Let two electrons in H$_2$ form a singlet from just two orbitals, the even ($\varphi_1$) and odd ($\varphi_2$) combinations of unscaled hydrogen 1s functions:

$$\psi=\sqrt{n_1/2}\,\varphi_1(1)\varphi_1(2)-\sqrt{n_2/2}\,\varphi_2(1)\varphi_2(2),\qquad n_1+n_2=2 .$$

The solid curves hold the occupations $n_1,n_2$ fixed as the nuclei separate; the dashed curve optimizes them at every distance.

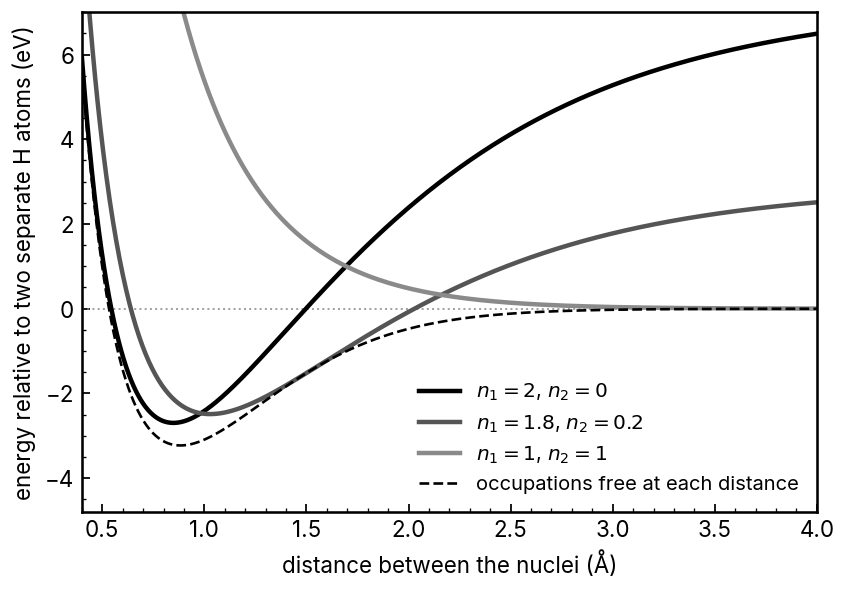

Follow the lowest solid curve from left to right. The lead passes from black to dark grey to light grey, and the two crossings mark where each choice of occupations gives way to the next. At finite distance, however, only the dark grey curve truly touches the dashed one. Black seems to merge with it on the steep left wall, and light grey at the far right, but in both places a gap remains, too narrow to see. The energy shows why:

$$E=\frac{n_1}{2}A_1+\frac{n_2}{2}A_2-\sqrt{n_1n_2}\,B .$$

Here $A_p$ is the energy with both electrons in $\varphi_p$, nuclear repulsion included, and $B>0$ is the integral coupling the two configurations. Starting from $n_2=0$, promotion costs energy in proportion to $n_2$ but gains it as $\sqrt{n_2}$. A small admixture therefore always pays, and black stays above dashed at every finite distance, even where it beats the other two. Equal occupations are optimal only when $A_1=A_2$, which is reached in the separated-atom limit.

For $n_2=0.2$, setting $dE/dn_2=0$ gives $A_2-A_1=\tfrac83B$. Inserting this into the three energies puts black $B/3$ above dark grey, and light grey another $B/3$ above black. The point of contact, hard to locate on two curves that merge so smoothly, is thus the distance at which black lies midway between dark grey and light grey. Find it on the figure and multiply the spacing by three: the coupling is between 4.5 and 5 eV. It belongs to these rigid orbitals; letting them adapt to the distance would change it.